Follow one pair of molecules as it warms from 0 to 400 K. Electrons hop between the two molecules, which splits the pair's two levels, both filled, by a gap proportional to $e^{-\beta u}$. Here $u$ is the stretch of the bond and $\beta = 20\ \mathrm{nm^{-1}}$. Warming makes the bond vibrate more widely and, if it is free to do so, lengthen. In the figure, temperature has no axis: it runs along each path, and the labelled dots are its clock.

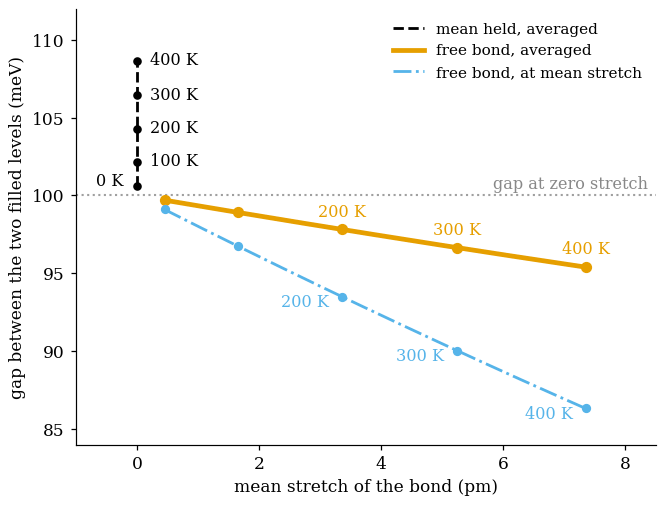

**1. Hold the mean length.** Start on the black dashed path. The bond is harmonic and its mean stretch is pinned at zero, so the pair can only move vertically. It climbs because the exponential is curved: a compression widens the gap by more than an equal stretch narrows it. Even the 0 K dot lies above the dotted line, lifted by zero-point motion.

**2. Release the bond.** Now the pair sits in a Morse potential, which is softer on the stretched side, and warming carries it to the right. The light blue path gives the gap that the pair would have if it sat still at its mean stretch. This is lengthening without vibration.

**3. Put the vibration back.** At any temperature, go straight up from the blue dot to the orange one. The mean stretch is the same, but the gap is now averaged over the quantum and thermal motion. The vertical step is what vibration adds.

**4. Test whether the effects combine simply.** For an exponential gap, shifting a distribution without changing its shape multiplies the average by a constant. So take the black 400 K dot, divide by the dotted-line value, and you have the harmonic vibration factor, about 1.087. Apply it to the blue 400 K dot:

$$86.3\ \mathrm{meV}\times1.087\approx93.8\ \mathrm{meV}.$$

Compare this with the orange dot above it. The orange dot is higher by more than 1 meV, so vibration does more for the free bond than for the held one. The Morse bond softens as it stretches, which broadens its distribution and raises the average. The distribution's longer tail towards large stretch works against this; the figure shows only the net result.

**5. Compare whole journeys.** Read the fall from the first to the last dot on each coloured path. The blue fall is about three times the orange one. Someone who knew the mean bond length exactly at every temperature, and put it into the correct hopping law, would still overstate the thermal change threefold.

The sign of the slope belongs to the chosen parameters, which are rough values for a pentacene pair, not a fit. For small vibrations, a free Morse bond with range parameter $a$ gives a falling gap when $\beta<3a$, and a rising one when $\beta>3a$. Here $a=10\ \mathrm{nm^{-1}}$.